\section*{Loss, half-wave voltage and phase errors of a single-sideband modulator from its line spectrum}

\subsection*{Problem}

A model frequency shifter is built from semiconductor waveguides on a chip. A parent Mach--Zehnder interferometer carries one child Mach--Zehnder modulator in each of its two branches, the in-phase branch I and the quadrature branch Q. The following assumptions define the model.

\begin{enumerate}
\item Light of one frequency $\omega_0$ enters in a single mode. Every splitter and combiner is a lossless coupler with equal power division.
\item The two arms of a child receive the phases $+\varphi$ and $-\varphi$, where $\varphi=\pi V/(2V_\pi)$. Here $V$ is the instantaneous drive voltage of that child and $V_\pi$ is the half-wave voltage at the drive frequency, the same for both children. A static phase of $\pi$ between its arms holds each child at null.
\item The drives are $V_I=V_0\cos\theta$ and $V_Q=V_0\sin(\theta+\delta)$, with $\theta=\Omega t$. The angle $\delta$ is the error of the electrical quadrature. The phase amplitude in each arm is $m=\pi V_0/(2V_\pi)$.
\item The parent bias advances the optical phase of branch Q relative to branch I by $\pi/2+\varepsilon$. The angle $\varepsilon$ is the bias error.
\item The loss is the same on all four paths and independent of voltage. It multiplies the output power by a factor $T$.
\item During the measurement $|\varepsilon|<\pi/2$, $|\delta|<\pi/6$ and $0<m<j_1$, where $j_1=3.832$ is the first positive zero of the Bessel function $J_1$.
\end{enumerate}

The output field is the real part of $E(t)\,e^{i\omega_0t}$, with $E$ normalised to the input amplitude. A term $a_ne^{in\theta}$ in $E$ is therefore a line at $\omega_0+n\Omega$. It carries the fraction $p_n=|a_n|^2$ of the input power, and its level is $L_n=10\log_{10}p_n$ in dB. The wanted line is $n=+1$. The transmission is also written as a level, $L_T=10\log_{10}T$.

The following data are made for the exercise. At $\Omega/2\pi=10$~GHz and $V_0=3.00$~V the levels are:

\begin{center}
\begin{tabular}{cccccc}
\hline
$n$ & $-3$ & $-1$ & $+1$ & $+3$ & $+5$\\
$L_n$ (dB) & $-30.1$ & $-28.2$ & $-9.3$ & $-54.2$ & $-61.8$\\
\hline
\end{tabular}
\end{center}

Each level has its own standard error $\sigma=0.1$~dB, rounding included. The calibration of the input power adds an offset common to all five levels, with standard error $\sigma_c=0.2$~dB. The drive amplitude has the standard error $\sigma_V=0.03$~V. All these errors are independent. When $\varepsilon$ is raised slightly, the line $n=-1$ grows and the line $n=+3$ shrinks.

\begin{enumerate}
\item[(a)] Derive the line spectrum.
\item[(b)] Find the largest possible power fraction in the wanted line.
\item[(c)] Infer $\varepsilon$, $\delta$, $m$, $V_\pi$ and $T$ from the four lines with $|n|\le3$, and show that the solution is unique.
\item[(d)] Carry the errors of the data through to the parameters, to first order, and test the model against the line $n=+5$.
\item[(e)] Find the best drive amplitude and bias, and decide whether the device can reach $p_1=0.20$.
\end{enumerate}

\subsection*{Solution (a): the line spectrum}

Each passage through a coupler multiplies the amplitude by $1/\sqrt2$. A child at null therefore transmits the amplitude $(e^{i\varphi}-e^{-i\varphi})/2=i\sin\varphi$, and the two couplers of the parent contribute a further factor $1/2$. With the common phase factor $i$ dropped,
\begin{equation}
E=\frac{\sqrt T}{2}\Big[\sin(m\cos\theta)+i\,e^{i\varepsilon}\sin\big(m\sin(\theta+\delta)\big)\Big].
\label{field}
\end{equation}
The Jacobi--Anger expansion is $e^{\pm im\sin\theta}=\sum_n(\pm1)^nJ_n(m)e^{in\theta}$, with $J_{-n}=(-1)^nJ_n$. Subtracting the two expansions removes the even orders, and the shift $\theta\to\theta+\pi/2$ turns the sine drive into the cosine drive:
\begin{equation}
i\sin(m\sin\theta)=\sum_{n\ \mathrm{odd}}J_n(m)e^{in\theta},\qquad
\sin(m\cos\theta)=\sum_{n\ \mathrm{odd}}i^{\,n-1}J_n(m)e^{in\theta}.
\end{equation}
The carrier and all even lines are thus absent. For odd $n$,
\begin{equation}
a_n=\frac{\sqrt T}{2}J_n(m)\left[i^{\,n-1}+e^{2i\chi_n}\right],\qquad
\chi_n=\frac{\varepsilon+n\delta}{2}.
\label{amp}
\end{equation}
The factor $i^{\,n-1}$ is $+1$ for $n=1,-3,5,\dots$ and $-1$ for $n=-1,3,-5,\dots$, so that
\begin{equation}
p_n=\begin{cases}
T J_n^2(m)\cos^2\chi_n, & n=1,-3,5,\dots\\
T J_n^2(m)\sin^2\chi_n, & n=-1,3,-5,\dots
\end{cases}
\label{power}
\end{equation}
For $\varepsilon=\delta=0$ the second family vanishes. If also $T=1$, equation \eqref{amp} and $J_{-3}=-J_3$ give
\begin{equation}
E=J_1(m)e^{i\theta}-J_3(m)e^{-3i\theta}+J_5(m)e^{5i\theta}-\dots
\label{ideal}
\end{equation}
The image line $n=-1$ cancels, while a third-order line survives on the side opposite to the wanted one.

\subsection*{Solution (b): the conversion limit}

By \eqref{power}, $p_1=TJ_1^2(m)\cos^2\chi_1\le TJ_1^2(m)$. The function $J_1$ rises from zero to its first maximum at the first positive root of $J_1'$, which is $m_*=1.841$. To show that no stronger drive does better, define for $m>1$
\begin{equation}
F(m)=J_1^2+\frac{m^2J_1'^2}{m^2-1}.
\end{equation}
Bessel's equation,
\begin{equation}
(mJ_n')'=\left(\frac{n^2}{m}-m\right)J_n,
\label{bessel}
\end{equation}
makes the terms in $J_1J_1'$ cancel in the derivative of $F$, leaving
\begin{equation}
F'(m)=-\frac{2m^3J_1'^2}{(m^2-1)^2}\le0 .
\end{equation}
Since $m_*>1$, it follows that $J_1^2(m)\le F(m)\le F(m_*)=J_1^2(m_*)$ for every $m\ge m_*$. The first maximum is therefore the global one, and
\begin{equation}
p_1\le T\eta_*,\qquad \eta_*=J_1^2(m_*)=0.339,\qquad 10\log_{10}\eta_*=-4.70\ \mathrm{dB}.
\label{limit}
\end{equation}
The bound is attained at $m=m_*$ and $\varepsilon+\delta=0$.

The remaining power of the lossless device with $\varepsilon=\delta=0$ can be accounted for. The average of $\cos(2m\sin\theta)$ or $\cos(2m\cos\theta)$ over a period is $J_0(2m)$. The average of $|E|^2$ from \eqref{field} is then, by Parseval's theorem,
\begin{equation}
\sum_np_n=\frac{1-J_0(2m)}{4}.
\end{equation}
At $m_*$ this sum is 0.350. The unwanted lines carry 0.011 of the input power, and the fraction 0.650 leaves through the unused ports of the couplers.

The recurrences $J_2=J_1/m-J_1'$ and $J_3=4J_2/m-J_1$, with $J_1'(m_*)=0$, fix the third-order line at the optimum:
\begin{equation}
\frac{J_3(m_*)}{J_1(m_*)}=\frac{4}{m_*^2}-1=0.180.
\label{spur}
\end{equation}
That line lies 14.9~dB below the wanted one.

\subsection*{Solution (c): inversion}

The wanted line alone cannot separate loss from drive, because it contains the product $TJ_1^2(m)$. The unknowns are separated by forming ratios: first the two angles, then $m$, then $T$.

\paragraph{The angles.} Lines of opposite order share the factor $TJ_n^2$, which cancels in their ratio. Define the signed quantities
\begin{equation}
\rho_1=\frac{\sin\chi_{-1}}{\cos\chi_1},\qquad
\rho_3=\frac{\sin\chi_3}{\cos\chi_{-3}},\qquad
\rho_1^2=\frac{p_{-1}}{p_1},\qquad \rho_3^2=\frac{p_3}{p_{-3}}.
\label{rho}
\end{equation}
Assumption 6 gives $|\chi_n|<\pi/2$ for $|n|\le3$, so the cosines are positive. For $n=-1$ and $n=3$, equation \eqref{power} gives $\partial p_n/\partial\varepsilon=TJ_n^2\sin\chi_n\cos\chi_n$, which has the sign of $\sin\chi_n$. The stated response to the bias therefore means $\rho_1>0$ and $\rho_3<0$:
\begin{equation}
\rho_1=+10^{(L_{-1}-L_1)/20}=0.1135,\qquad
\rho_3=-10^{(L_3-L_{-3})/20}=-0.0624.
\end{equation}
Expanding the sines and cosines in \eqref{rho} with the addition theorems gives
\begin{equation}
\rho_1=\frac{\tan(\varepsilon/2)-\tan(\delta/2)}{1-\tan(\varepsilon/2)\tan(\delta/2)},\qquad
\rho_3=\frac{\tan(\varepsilon/2)+\tan(3\delta/2)}{1+\tan(\varepsilon/2)\tan(3\delta/2)}.
\end{equation}
All three tangents have modulus below 1, and the fractions have the form of the addition theorem of the hyperbolic tangent. Introduce, for $|x|<\pi/2$,
\begin{equation}
G(x)=\operatorname{artanh}\left(\tan\frac x2\right),\qquad G'(x)=\frac{1}{2\cos x},
\end{equation}
and write $A_1=\operatorname{artanh}\rho_1$ and $A_3=\operatorname{artanh}\rho_3$. The two conditions become
\begin{equation}
G(\varepsilon)-G(\delta)=A_1,\qquad G(\varepsilon)+G(3\delta)=A_3 .
\label{pair}
\end{equation}
Their difference contains one unknown, and the first of them then yields the other:
\begin{equation}
G(\delta)+G(3\delta)=A_3-A_1,\qquad
\varepsilon=2\arctan\tanh\big[A_1+G(\delta)\big].
\label{angles}
\end{equation}
The sum $G(\delta)+G(3\delta)$ rises strictly from $-\infty$ to $+\infty$ on $|\delta|<\pi/6$, so there is one root. With $A_3-A_1=-0.1764$ the result is
\begin{equation}
\delta=-5.01^\circ,\qquad \varepsilon=8.02^\circ .
\end{equation}
The information on the signs is needed for uniqueness. With $\rho_3$ taken positive, the same four levels would give $\delta=-1.48^\circ$ and $\varepsilon=11.51^\circ$. Reversing the signs of both angles in either pair also leaves every $p_n$ unchanged.

\paragraph{The phase amplitude.} The ratio of the lines $n=-3$ and $n=+1$ is free of $T$. With $\chi_1=1.51^\circ$ and $\chi_{-3}=11.52^\circ$ now known,
\begin{equation}
\frac{J_3(m)}{J_1(m)}=10^{(L_{-3}-L_1)/20}\,\frac{\cos\chi_1}{\cos\chi_{-3}}=0.0930.
\label{ratio}
\end{equation}
The positive root is taken because the first positive zero of $J_n$ increases with $n$, so that $J_1$ and $J_3$ are both positive on $0<m<j_1$. Equation \eqref{bessel} gives $[m(J_1J_3'-J_3J_1')]'=8J_1J_3/m$. In terms of the logarithmic derivatives
\begin{equation}
g_n=\frac{J_n'}{J_n}=\frac{J_{n-1}}{J_n}-\frac nm ,
\end{equation}
integration from zero yields
\begin{equation}
\frac{d}{dm}\ln\frac{J_3}{J_1}=g_3-g_1=\frac{8}{mJ_1J_3}\int_0^m\frac{J_1(x)J_3(x)}{x}\,dx>0 .
\label{mono}
\end{equation}
The ratio $J_3/J_1$ thus rises strictly from zero at $m\to0$ to infinity at $m\to j_1$, and \eqref{ratio} has one root:
\begin{equation}
m=1.399,\qquad V_\pi=\frac{\pi V_0}{2m}=3.37\ \mathrm V .
\end{equation}

\paragraph{The transmission.} The wanted line now gives
\begin{equation}
T=\frac{10^{L_1/10}}{J_1^2(m)\cos^2\chi_1}=0.401,\qquad L_T=-3.97\ \mathrm{dB}.
\end{equation}
Each of the three steps has a single solution, so the parameter set is unique within the range of assumption 6.

\subsection*{Solution (d): propagation of errors}

Angles are in radians in the formulas. Put $k=(\ln10)/20$, so that $\sqrt{p_n}=e^{kL_n}$ with $L_n$ counted in dB. For either sign of $\rho_1$ one has $d\rho_1=k\rho_1(dL_{-1}-dL_1)$, and likewise for $\rho_3$. Hence
\begin{equation}
dA_1=\frac{k\rho_1}{1-\rho_1^2}\,(dL_{-1}-dL_1),\qquad
dA_3=\frac{k\rho_3}{1-\rho_3^2}\,(dL_3-dL_{-3}).
\label{dA}
\end{equation}
The differentials of \eqref{pair} are
\begin{equation}
\frac{d\varepsilon}{\cos\varepsilon}-\frac{d\delta}{\cos\delta}=2\,dA_1,\qquad
\frac{d\varepsilon}{\cos\varepsilon}+\frac{3\,d\delta}{\cos3\delta}=2\,dA_3 .
\end{equation}
With $D=1/\cos\delta+3/\cos3\delta$ their solution is
\begin{equation}
d\delta=\frac2D\,(dA_3-dA_1),\qquad
d\varepsilon=\frac{2\cos\varepsilon}{D}\left(\frac{3\,dA_1}{\cos3\delta}+\frac{dA_3}{\cos\delta}\right).
\label{dang}
\end{equation}
For the lines $n=1,-3,5$, define $y_n=kL_n-\ln\cos\chi_n$. By \eqref{power} this equals $kL_T+\ln|J_n(m)|$, so that
\begin{equation}
dy_n=k\,dL_n+\tan\chi_n\,\frac{d\varepsilon+n\,d\delta}{2}=k\,dL_T+g_{|n|}\,dm .
\label{dy}
\end{equation}
The middle expression is known from the data and \eqref{dang}. The cases $n=1$ and $n=-3$ are then two linear equations for $dm$ and $dL_T$:
\begin{equation}
dm=\frac{dy_{-3}-dy_1}{g_3-g_1},\qquad
k\,dL_T=\frac{g_3\,dy_1-g_1\,dy_{-3}}{g_3-g_1}.
\label{dm}
\end{equation}
The denominator is positive by \eqref{mono}. At the inferred $m$, $g_1=0.332$ and $g_3=1.96$.

Equations \eqref{dA}, \eqref{dang} and \eqref{dm} express the change of each parameter $q$ as $dq=\sum_nS_{qn}\,dL_n$, where $n$ runs over the four lines used. The independent errors of the levels add in quadrature, while the common offset enters through the sum of the coefficients:
\begin{equation}
\sigma_q^2=\sigma^2\sum_nS_{qn}^2+\sigma_c^2\Big(\sum_nS_{qn}\Big)^2 .
\label{var}
\end{equation}
The coefficients $S_{qn}$, per dB of the level at the head of each column, are:

\begin{center}
\begin{tabular}{lrrrr}
\hline
$q$ & $L_1$ & $L_{-1}$ & $L_{-3}$ & $L_3$\\
\hline
$\delta$ (degrees) & $0.369$ & $-0.369$ & $0.201$ & $-0.201$\\
$\varepsilon$ (degrees) & $-1.135$ & $1.135$ & $0.200$ & $-0.200$\\
$m$ & $-0.0729$ & $0.0023$ & $0.0700$ & $0.0005$\\
$L_T$ (dB) & $1.209$ & $-0.005$ & $-0.201$ & $-0.002$\\
\hline
\end{tabular}
\end{center}

The first three rows sum to zero, because \eqref{angles} and \eqref{ratio} depend on differences of levels. The last row sums to one. The calibration error therefore passes in full into $L_T$ and leaves $\delta$, $\varepsilon$ and $m$ unaffected. Equation \eqref{var} gives
\begin{equation}
\sigma_\delta=0.06^\circ,\qquad \sigma_\varepsilon=0.16^\circ,\qquad
\sigma_m=0.010,\qquad \sigma_{L_T}=0.23\ \mathrm{dB}.
\end{equation}
The inference of $m$ does not use $V_0$, so their errors are independent and
\begin{equation}
\left(\frac{\sigma_{V_\pi}}{V_\pi}\right)^2=\left(\frac{\sigma_V}{V_0}\right)^2+\left(\frac{\sigma_m}{m}\right)^2 .
\label{relV}
\end{equation}
The relative error is 1.2\,\%, and $V_\pi=(3.37\pm0.04)$~V.

\paragraph{Test with the fifth-order line.} The level $L_5$ was not used in the inversion. With the inferred parameters, \eqref{power} predicts $\hat L_5=-61.88$~dB. Equation \eqref{dy} for $n=5$ gives the change of this prediction,
\begin{equation}
d\hat L_5=dL_T+\frac1k\left(g_5\,dm-\tan\chi_5\,\frac{d\varepsilon+5\,d\delta}{2}\right).
\end{equation}
Inserting the rows of the table, the independent errors of the four levels contribute 0.21~dB to $\hat L_5$. The common offset moves prediction and reading equally and drops out of their difference. Adding the reading's own error $\sigma$ in quadrature gives
\begin{equation}
L_5-\hat L_5=(0.08\pm0.24)\ \mathrm{dB}.
\end{equation}
The difference is smaller than its standard error, so the fifth reading is consistent with the model.

\subsection*{Solution (e): best setting and attainable efficiency}

Since $m$ is proportional to $V_0$, the best drive amplitude is
\begin{equation}
V_*=V_0\,\frac{m_*}{m}=(3.95\pm0.05)\ \mathrm V ,
\end{equation}
with the relative error of \eqref{relV}. The wanted line is strongest when the bias makes $\chi_1=0$, that is $\varepsilon=-\delta$. This requires lowering the bias by $\varepsilon+\delta=(3.01\pm0.12)^\circ$. The two angles come from the same readings, so their rows of the table are added before \eqref{var} is applied. At this bias the image line remains, with $p_{-1}/p_1=\sin^2\delta$, or $-21.2$~dB.

The image line vanishes instead at $\varepsilon=\delta$, which requires lowering the bias by $\varepsilon-\delta=(13.03\pm0.21)^\circ$. The wanted line is then reduced by the factor $\cos^2\delta$, a loss of 0.033~dB. Meeting both conditions requires $\varepsilon=\delta=0$, and hence a correction of the electrical phase as well. The spectrum is then \eqref{ideal} multiplied by $\sqrt T$, with the third-order line given by \eqref{spur}.

By \eqref{limit}, the highest level of the wanted line is
\begin{equation}
L_{\max}=L_T+10\log_{10}\eta_*=(-8.68\pm0.23)\ \mathrm{dB},\qquad
p_{1,\max}=0.136\pm0.007,
\end{equation}
where $dp_{1,\max}=2k\,p_{1,\max}\,dL_T$ has been used.

The gain over the measured setting is $L_{\max}-L_1$. Its coefficients are those of $L_T$ with 1 subtracted in the column of $L_1$. They sum to zero, so the calibration error cancels, and
\begin{equation}
L_{\max}-L_1=(0.62\pm0.03)\ \mathrm{dB}.
\end{equation}
The gain is thus known more precisely than either of the two levels.

The target $p_1=0.20$ corresponds to $-6.99$~dB and lies 7.2 standard errors above $L_{\max}$. Under assumptions 1 to 5, which include sinusoidal drives, a phase linear in voltage and a loss independent of voltage, no choice of $V_0$, $\varepsilon$ and $\delta$ reaches it. The transmission would have to rise from the inferred 0.401 to at least 0.591, and even at $T=1$ the wanted line would carry at most 0.339 of the input power.

What does a stronger drive do to the wanted line and to the others? The figure shows the levels from \eqref{power} against $V_0$, with the five readings as points and the inferred values $V_\pi=3.37$~V, $T=0.401$, $\varepsilon=8.02^\circ$ and $\delta=-5.01^\circ$ held fixed. The wanted line passes through a broad maximum at $V_*=3.95$~V, still 1.7~dB short of the target, and the image follows it at a constant distance, while the third- and fifth-order lines rise over the whole range shown.

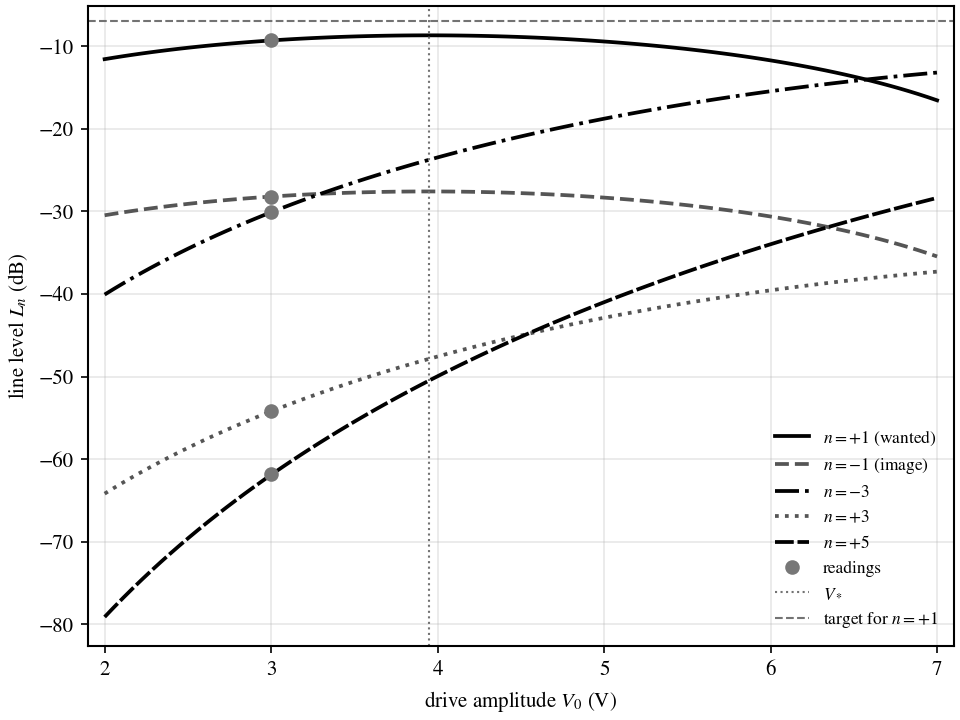

